PHONON FOCUSING AND ITS CAUSTICS

Student: A small heat source launches phonon wave vectors equally in all directions. Surely the energy then leaves equally in all directions too. What is there to focus?

Lecturer: Energy travels along the group velocity V = ∇_q ω, and V need not be parallel to the wave vector q. Here are my premises. The crystal is homogeneous, lossless and linearly elastic. The wavelength is long enough that ω(tq) = tω(q) for every t > 0. In each branch the source sends equal power into equal solid angles of q. The detector is far away, and power is counted along rays, without interference. The branch is nondegenerate at the q in question, so ω can be differentiated there.

For one ray I define the enhancement

A = dΩ_q/dΩ_V.

If a branch carries power P, the power P dΩ_q/(4π) arrives in dΩ_V. The flux per solid angle is therefore A times P/(4π), the value for V parallel to q everywhere. If several q send energy the same way, their A values add.

Student: That is a definition. How do I get a formula from it?

Lecturer: Use the slowness s = q/ω. The vectors s fill the surface ω(s) = 1, and V, being a gradient, is normal to it. Differentiate ω(tq) = tω(q) with respect to t at t = 1. This gives q·V = ω, hence s·V = 1. If α is the angle between s and V, then cos α = 1/(sV), with s and V now magnitudes.

Take a patch dS of the surface. Seen from the origin it fills

dΩ_q = dS cos α/s² = dS/(s³V).

Its normals fill dΩ_V = |K| dS, because the Gaussian curvature K, the product of the two principal curvatures, is the ratio of the solid angle of normals to area. Dividing,

A = 1/(s³ V |K|).

Student: Test it on an isotropic solid. If that fails, I stop listening.

Lecturer: The surface is then a sphere of radius s, so K = 1/s² and V = 1/s. The formula gives A = 1.

Student: And when K = 0 you divide by zero. Is that an infinite heat flux?

Lecturer: An infinite flux density within ray counting. To see how it diverges, put the origin at a point with K = 0, with the third axis along V there. Write the surface as s₃ = s₀ − h(x, y). The normal has slopes X = ∂h/∂x and Y = ∂h/∂y, which equal its small angles to first order. Also K = J/(1 + X² + Y²)², where J = h_xx h_yy − h_xy². Since s and V stay finite and nonzero, A diverges as 1/|J|.

Let one principal curvature vanish, along x, and let the other be κ ≠ 0. Keep

h = κy²/2 + cx³/3 + ax²y/2 + bx⁴/4.

Student: You dropped terms such as xy² and y³. Why is that allowed?

Lecturer: Near the point I count x as order η and y as order η². When c = 0, the kept terms are of order η⁴, and each omitted one is of order η⁵ or higher. When c ≠ 0, I approach along Y = 0, where y is of order x², and the omitted terms change X and J only beyond their leading order.

Now Y = κy + ax²/2. Eliminating y and writing g = b − a²/(2κ),

X = cx² + (a/κ)Yx + gx³,
J = κ ∂X/∂x at fixed Y = 2κcx + aY + 3κgx².

First case, c ≠ 0: a fold. On Y = 0, X ≈ cx² and J ≈ 2κcx, so |J| ≈ 2|κ|(cX)^(1/2). Two rays, x = ±(X/c)^(1/2), arrive where cX > 0, and no ray of this local patch arrives where cX < 0. Each bright-side ray has A ∝ |X|^(−1/2).

Student: Does X measure the distance to the caustic, or did you pick a convenient line?

Lecturer: Set J = 0. Even with the xy² and y³ terms in h, J = κ(2cx + ay) and Y = κy to first order in x and y, so x = −aY/(2κc) to leading order. Since X has no term linear in x or y, it is then of order Y² or smaller. The caustic touches the Y axis at the origin, so X is the angle perpendicular to it.

Second case, c = 0 with a ≠ 0 and g ≠ 0: a cusp. Now J = 0 gives aY = −3κgx² and X = −2gx³. Thus X² ∝ |Y|³, and two folds meet in a point with the Y axis as their common tangent.

Student: So the cusp has one stronger exponent, whichever way I cross it?

Lecturer: Work out both directions. Across the axis, Y = 0 gives X = gx³ and J = 3κgx². Hence A ∝ |X|^(−2/3). Along the axis, X = 0, and x = 0 is a solution with J = aY. Hence A ∝ |Y|^(−1).

Student: But X = 0 is a cubic equation. You forgot two roots.

Lecturer: They are x² = −aY/(κg), real on one side of the cusp. There J = aY − 3aY = −2aY. The sum of 1/|J| is 1/|aY| + 2/(2|aY|) = 2/|aY| on the three-ray side and 1/|aY| on the other. The exponent is −1 on both sides, and the three-ray side is twice as bright at equal |Y|.

Student: Fine geometry. Now show me a ridge in something like GaAs, and do not ignore that it is piezoelectric.

Lecturer: Take an insulating zinc blende crystal with cubic axes x, y, z, density ρ and stiffnesses c11, c12, c44 at constant electric field. Let ε be the permittivity at constant strain. The piezoelectric polarization is P_x = e14(∂_y u_z + ∂_z u_y) and its cyclic partners. The electric field is quasistatic, E = −∇Φ, and there is no free charge.

For a plane wave exp(iq·r), the condition q·D = 0 gives Φ = G·u/(εq²), with

G = 2e14 (q_y q_z, q_z q_x, q_x q_y).

The stress −e14E adds −GΦ to the force density. The equation of motion becomes ρω²u = Mu, where

M = c44 q² 1 + (c12 + c44) qqᵀ + (c11 − c12 − 2c44) diag(q_x², q_y², q_z²) + GGᵀ/(εq²).

Let Π = e14²/ε, which is a stiffness, and let λ = ρω²/q². Changing the sign of q_z, together with that of u_z, leaves λ unchanged, because G then changes to −(G_x, G_y, −G_z) and enters twice. Exchanging x and y also leaves λ unchanged.

Student: Where is the ridge supposed to be?

Lecturer: Around the (001) plane. Start with Π = 0 and q = (cos φ, sin φ, z), z small. At z = 0 the wave polarized along z has λ = c44 at every azimuth φ. Let B be the in-plane 2×2 block of M at z = 0. Then

det(B − c44) = cos²φ sin²φ (c11 − c12 − 2c44)(c11 + c12).

For c11 + c12 > 0 and c11 − c12 < 2c44 this is negative off the cubic axes. One in-plane wave is then faster and one slower. Of the two slower branches, ours is the fast transverse one.

For small z, write the polarization as (z a₁, z a₂, 1). The first two rows of the eigenvalue equation read

(c44 − B)(a₁, a₂) = (c12 + c44)(cos φ, sin φ).

Substitution confirms the solution a₁ = −k/cos φ, a₂ = −k/sin φ, with k = (c12 + c44)/(c11 + c12). The third row then gives

ρω² = c44 + Q₀z² + O(z⁴), Q₀ = c11 − 2(c12 + c44)²/(c11 + c12).

Student: The azimuth has dropped out. Suspicious.

Lecturer: The cosines and sines cancel when the two in-plane components are added, so the result holds at each azimuth off the cubic axes. Now let θ be the elevation of q above the plane and ψ that of V. Since ω = qv, the component of V along q is v and the component toward increasing θ is ∂v/∂θ. In a vertical plane that contains V,

ψ = θ + arctan[(∂λ/∂θ)/(2λ)].

Near θ = 0, λ = c44 cos²θ + Q₀ sin²θ to second order, so ψ ≈ Q₀θ/c44. The azimuth of V equals φ to first order in θ. Therefore, on the plane,

A₀ = c44/|Q₀|.

Without piezoelectricity this value is the same at each such azimuth. If Q₀ < 0, V tilts down when q tilts up.

Student: And with piezoelectricity?

Lecturer: Consider q near [110]. On the (001) plane the z-polarized wave now has λ = c44 + Π sin²2φ. At φ = π/4 this is Λ = c44 + Π, with zero slope and second derivative −8Π. The azimuth of V thus changes at the rate 1 − 4Π/Λ per unit φ.

For the elevation, tilt q toward [001] in the mirror plane that contains both directions. By the x–y exchange symmetry V stays in that plane, and displacements along [110] and [001] form a closed block:

M11 = (c11 + c12 + 2c44)cos²θ/2 + c44 sin²θ + 4Π cos²θ sin²θ,
M12 = (c12 + c44)cos θ sin θ + 2Π cos³θ sin θ,
M22 = c44 cos²θ + c11 sin²θ + Π cos⁴θ.

Our branch is the lower root,

λ = (M11 + M22)/2 − [(M11 − M22)²/4 + M12²]^(1/2).

For small θ it equals M22 − M12²/(M11 − M22) to second order, that is, λ = Λ + (Q − Λ)θ² with

Q = c11 − Π − 2(c12 + c44 + 2Π)²/(c11 + c12 − 2Π).

So dψ/dθ = Q/Λ at θ = 0. The reflection symmetries remove the cross derivatives, and the two rates multiply:

A = Λ²/[|Q|(Λ − 4Π)], for Λ > 4Π.

At Π = 0 this returns A₀.

Student: Numbers, please. And say which ones you made up.

Lecturer: From compiled data I take the static dielectric constant of GaAs, 12.87 (300 K, Rakita 2019), and use it for ε/ε₀, with ε₀ the vacuum permittivity. The rest are assumed parameters of a GaAs-like model: c11 = 120 GPa, c12 = 54 GPa, c44 = 60 GPa and e14 = 0.16 C/m². The density cancels from A. The results belong to this model.

Then Π = 0.225 GPa, which is 0.37 percent of c44. For the ray with q along [110]:

without piezoelectricity: Q₀ = −29.4 GPa, A₀ = 2.04;
with piezoelectricity: Q = −31.2 GPa, A = 1.96.

Student: You added a fraction of a percent to a stiffness, and A fell by 4.0 percent. Did you slip?

Lecturer: No. Q is a difference of larger terms. With r = (c12 + c44)/(c11 + c12), its derivative at Π = 0 is

dQ/dΠ = −(1 + 8r + 4r²) = −7.96.

The shift of Q is thus several times Π, while |Q₀| is smaller than c44. The increase in |Q| lowers A and outweighs the factor Λ²/(Λ − 4Π), which raises it.

Student: But A is finite on the plane. Where is the caustic?

Lecturer: At the ridge edge, where dψ/dθ = 0. There the normal stops turning within the mirror plane, so one principal curvature vanishes and K = 0. Solving with the full λ(θ), the edge ray has q at elevation θ_e = 11.6° and V at elevation ψ_e = −3.83°. With Π = 0 the V elevation would be −3.60°. Reflection in the (001) plane supplies the opposite edge. In this section the piezoelectric ridge is therefore 7.67° wide.

The plot below shows ψ against θ in this mirror plane, with and without piezoelectricity, for c11 = 120 GPa, c12 = 54 GPa and c44 = 60 GPa; the piezoelectric curve has e14 = 0.16 C/m² and ε/ε₀ = 12.87. Through the centre V tilts against q, and at each edge, marked for the piezoelectric curve, ψ turns back. Just inside an edge, two neighbouring elevations of q therefore send energy the same way, and they merge at the edge itself.

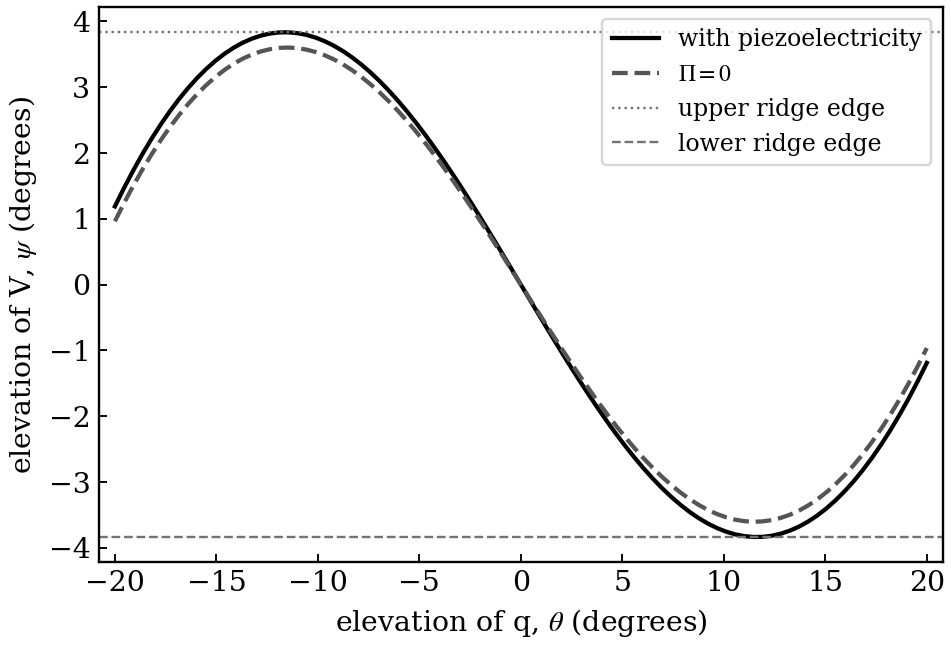

Student: How do you know that edge is a fold, not a cusp?

Lecturer: Check the two conditions. First, d²ψ/dθ² is positive at θ_e, so c ≠ 0. Second, displace a unit q at θ_e by a small amount w along [1−10]. In the model ρω² rises by Hw² with H = 60.2 GPa, so the other curvature, κ, is nonzero. It is a fold.

If δ is the angle of V from the edge toward the ridge centre, then δ ≈ (d²ψ/dθ²)(θ − θ_e)²/2, and

|dψ/dθ| ≈ [2(d²ψ/dθ²)δ]^(1/2).

Each of the two rays that merge at the edge therefore has A ∝ δ^(−1/2). The fast transverse ridge has a finite single-ray enhancement on its centre line at [110] and a fold singularity at each edge of this section.